Dear Clara,

The hopping conductivity of your gallium-doped germanium at low temperature is set by the hardest hops that a current cannot avoid. Averaging the hopping rates loses this and turns an exponential dependence on the doping density into a power law. Below I go through the averaging argument, marked as wrong, and then mend it.

\paragraph{The model.}
Each gallium atom carries one localised hole state. The atoms sit at independent random positions with density $N$. Some of the states are empty, so that holes can hop, and band conduction is frozen out. The wave function falls off as $e^{-r/a}$, which defines the localisation radius $a$. In equilibrium, hops between two sites a distance $r$ apart occur at the rate $\gamma e^{-2r/a}$ in each direction, where $\gamma$ contains an activation factor common to all pairs. In a weak field each pair then acts as a resistor with conductance
\begin{equation}
G(r)=G_0\,e^{-2r/a},\qquad G_0=\frac{e^2\gamma}{k_BT}.
\label{eq:G}
\end{equation}
The voltage across this resistor is the difference of the site voltages $\phi_i$, where $\phi_i$ is the local electrochemical potential divided by the hole charge. The temperature enters through $G_0$, so I compare conductivities at equal $G_0$.

For numbers I take $N=$ 10¹⁵ cm$^{-3}$ and an assumed radius $a=$ 9 nm. The numerical results therefore belong to this model of your samples.

\paragraph{Wrong attempt: averaging the rates.}
\emph{The argument in this paragraph is wrong, and so is its result.} Apply a field $E$ along $z$. A pair separated by $r$ at an angle $\theta$ to the field is said to carry the current
\begin{equation}
I=G(r)\,E\,r\cos\theta .
\label{eq:fault}
\end{equation}
The current density is the sum of $I\,r\cos\theta$ over all pairs, divided by the volume. Each site sees other sites with mean density $N$, and a factor $1/2$ prevents double counting:
\begin{equation}
\sigma_{\rm av}=\frac{N^2}{2}\int G(r)\,r^2\cos^2\theta\;d^3r
=\frac{2\pi}{3}N^2G_0\int_0^\infty r^4e^{-2r/a}\,dr .
\end{equation}
The radial integral equals $3a^5/4$, which gives
\begin{equation}
\sigma_{\rm av}=\frac{\pi}{2}\,G_0N^2a^5
\qquad\text{(wrong)}.
\label{eq:av}
\end{equation}
At fixed $G_0$ this claims that the conductivity grows as $N^2$, with no exponential in it.

\paragraph{The symptom.}
The integrand $r^4e^{-2r/a}$ peaks at $r=2a$, which is 18 nm here. A sphere of that radius around a site contains on average 0.0244 other sites. The average thus draws on close pairs that are rare.

To see what they contribute to a direct current, remove every resistor longer than a length $R$, chosen so that a site keeps on average
\begin{equation}
B_1=\frac{4\pi}{3}NR^3=0.9
\end{equation}
neighbours. At the density above, $R=$ 59.9 nm. Starting from one site, the expected number of sites reached by a chain of $n$ successive links is at most $B_1^n$. The expected size of its cluster is therefore at most
\begin{equation}
\sum_{n=0}^{\infty}B_1^n=\frac{1}{1-B_1}=10 .
\end{equation}
Every cluster is finite, no path crosses a large sample, and the direct-current conductivity of the cut network is zero.

The averaging formula applied to the same cut network keeps the fraction
\begin{equation}
1-e^{-u}\left(1+u+\frac{u^2}{2}+\frac{u^3}{6}+\frac{u^4}{24}\right),
\qquad u=\frac{2R}{a},
\end{equation}
of its former value, which is 99.7 \% here. It assigns nearly the full conductivity to a network that conducts no direct current.

\paragraph{The faulty line.}
The fault is equation \eqref{eq:fault}. It gives every pair the voltage $Er\cos\theta$, as though the site voltages followed the applied field uniformly. At a randomly placed site the currents computed in this way do not add up to zero, so charge would pile up there without end. In the steady state the site voltages adjust until Kirchhoff's current law holds.

A chain with alternating gaps $s$ and $l$, where $s<l$, shows the effect. Let the conductances be $G_s$ and $G_l$. Over one period the voltage is $E(s+l)$, and equal currents through both gaps require the close pair to take the voltage
\begin{equation}
V_s=E(s+l)\,\frac{G_l}{G_s+G_l}.
\end{equation}
The power dissipated per period is then
\begin{equation}
P=E^2(s+l)^2\,\frac{G_sG_l}{G_s+G_l}.
\end{equation}
With the uniform voltages $Es$ and $El$ it would be $P_{\rm av}=E^2(G_ss^2+G_ll^2)$, and the difference is
\begin{equation}
P_{\rm av}-P=E^2\,\frac{(G_ss-G_ll)^2}{G_s+G_l}\ge 0 .
\end{equation}
As $G_s$ grows at fixed $G_l$, the voltage on the close pair goes to zero and $P$ approaches a finite limit, while $P_{\rm av}$ grows without bound. With the conductances \eqref{eq:G}, the series conductance $G_{\rm ser}=G_sG_l/(G_s+G_l)$ obeys
\begin{equation}
-a\ln\frac{G_{\rm ser}}{G_0}\;\longrightarrow\;2l
\qquad (a\to0),
\end{equation}
so the wide gap sets the exponent.

\paragraph{The mended derivation.}
In three dimensions the current can go around a wide gap. The question becomes which gaps it cannot go around.

Link all pairs with $r\le R$. Percolation theory states that an unbounded cluster exists when the mean number of links per site, $(4\pi/3)NR^3$, exceeds a critical value $B_c$, and that none exists below it. I take $B_c=2.7$ as a given datum for independent random sites. The critical length $r_c$ follows from
\begin{equation}
\frac{4\pi}{3}Nr_c^3=B_c,
\qquad
r_c=\left(\frac{3B_c}{4\pi}\right)^{1/3}N^{-1/3}.
\label{eq:rc}
\end{equation}

To connect $r_c$ with the conductivity, I use Dirichlet's principle. For a sample of volume $\Omega$ with fixed voltages at its ends, the true site voltages minimise the dissipated power, and
\begin{equation}
\sigma E^2\Omega=\min_{\phi}\ \frac12\sum_{i\ne j}G_{ij}(\phi_i-\phi_j)^2 .
\label{eq:dir}
\end{equation}
Uniform voltages are one trial choice, and they give $\sigma_{\rm av}$. Hence $\sigma\le\sigma_{\rm av}$. Two better estimates enclose $\sigma$. Let $0<\varepsilon<1$.

\emph{From below.} Remove all resistors longer than $(1+\varepsilon)r_c$ and lower the conductance of the others to $G_0e^{-2(1+\varepsilon)r_c/a}$. Neither change can raise the minimum in \eqref{eq:dir}. What remains is a network of equal resistors above the percolation threshold, whose conductivity is nonzero by a theorem of percolation theory. With lengths measured in units of $N^{-1/3}$, its geometry depends on $\varepsilon$ alone, so
\begin{equation}
\sigma\ge K_+(\varepsilon)\,G_0N^{1/3}e^{-2(1+\varepsilon)r_c/a},
\qquad K_+>0 .
\label{eq:low}
\end{equation}

\emph{From above.} Link all pairs closer than $R_-=(1-\varepsilon)r_c$. The clusters are finite, and by another theorem the probability of a large cluster falls exponentially with its size. As a trial choice, give all sites of a cluster the voltage $-Ez_c$, where $z_c$ is the $z$ coordinate of the cluster's centre. Resistors inside a cluster then dissipate nothing. A resistor between two clusters has $r>R_-$ and a voltage of at most $E(r+\ell_i+\ell_j)$, where $\ell_i$ and $\ell_j$ are the cluster diameters. For $aN^{1/3}\le1$ its conductance satisfies
\begin{equation}
G(r)\le G_0\,e^{-2R_-/a}\,e^{-2(r-R_-)N^{1/3}} .
\end{equation}
The last factor and the exponentially rare large clusters make the sum over resistors finite per site, so
\begin{equation}
\sigma\le K_-(\varepsilon)\,G_0N^{1/3}e^{-2(1-\varepsilon)r_c/a},
\qquad K_-<\infty .
\label{eq:up}
\end{equation}

Take the logarithm of both bounds, multiply by $-aN^{1/3}$, and let $aN^{1/3}\to0$ at fixed $\varepsilon$. The constants $K_\pm$ drop out. Then let $\varepsilon\to0$. Both bounds meet at
\begin{equation}
-aN^{1/3}\,\ln\frac{\sigma}{G_0N^{1/3}}\;\longrightarrow\;
c=2\left(\frac{3B_c}{4\pi}\right)^{1/3}=1.73 .
\label{eq:law}
\end{equation}
This is the percolation law: in its leading exponential dependence,
\begin{equation}
\sigma\propto\exp\left(-\frac{2r_c}{a}\right)
=\exp\left(-\frac{c}{aN^{1/3}}\right).
\end{equation}
The law fixes the exponent to leading order in $1/(aN^{1/3})$ and leaves the prefactor open. It passes the test that the average failed: with all resistors longer than some $R<r_c$ removed, no unbounded cluster is left and the conductivity is zero.

\paragraph{The size of the error.}
At $N=$ 10¹⁵ cm$^{-3}$ the critical length is $r_c=$ 86.4 nm, well beyond the 18 nm at which the averaging integrand peaks. For a comparison of magnitudes I assume the prefactor $G_0N^{1/3}$ and define $\sigma_p=G_0N^{1/3}e^{-2r_c/a}$. The averaging argument is then too large by the factor
\begin{equation}
\frac{\sigma_{\rm av}}{\sigma_p}
=\frac{\pi}{2}\,\alpha^5e^{c/\alpha},
\qquad \alpha=aN^{1/3}.
\label{eq:err}
\end{equation}
For three doping densities and the same assumed $a$ this gives:

\begin{center}
\begin{tabular}{cccc}
$N$ (cm$^{-3}$) & $r_c$ (nm) & $2r_c/a$ & $\sigma_{\rm av}/\sigma_p$\\
\hline
5 × 10¹⁴ & 109 & 24.2 & 9.32 × 10⁴\\
10¹⁵ & 86.4 & 19.2 & 2010\\
2 × 10¹⁵ & 68.6 & 15.2 & 122
\end{tabular}
\end{center}

The logarithmic derivative of \eqref{eq:err} with respect to $\alpha$ is $5-c/\alpha$. The error therefore grows on dilution as long as $\alpha<c/5$, a condition that all three densities meet.

The difference also shows in how your samples should compare with one another. Going from the second density to the third doubles $N$. At equal $G_0$, the average predicts that $\sigma/(G_0N^{1/3})$ rises by a factor of 3.17, whereas $\sigma_p$ gives a factor of 52.5. If you plot $\ln[\sigma/(G_0N^{1/3})]$ against $N^{-1/3}$, then $\sigma_p$ is a straight line of slope $-c/a$, and the slope yields the localisation radius.

The wrong average $\sigma_{\rm av}$ is compared with the percolation estimate $\sigma_p$ in the figure, which plots $\ln[\sigma/(G_0N^{1/3})]$ against $N^{-1/3}$ for the assumed $a=$ 9 nm and the assumed prefactor $G_0N^{1/3}$ in $\sigma_p$. The straight line of $\sigma_p$ falls much more steeply than the curve of the average, and the gap between them widens on dilution.

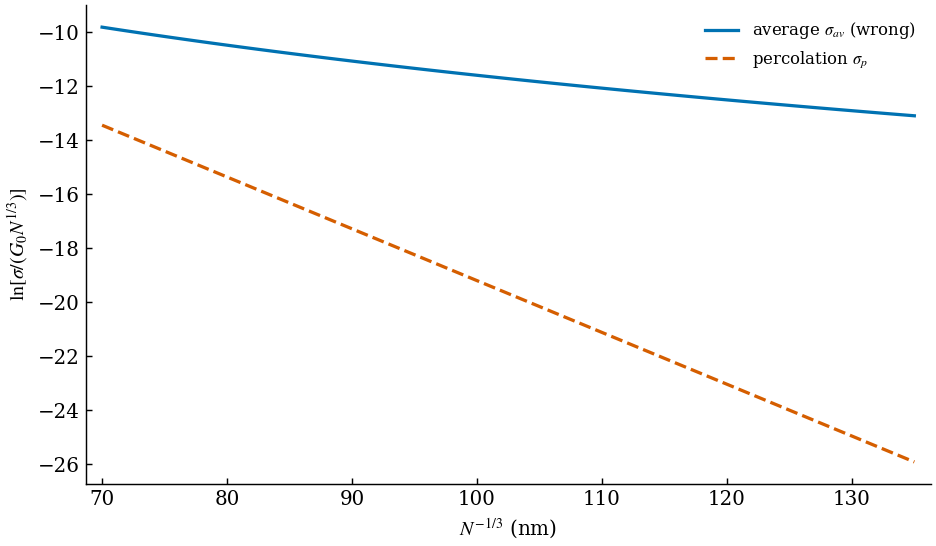

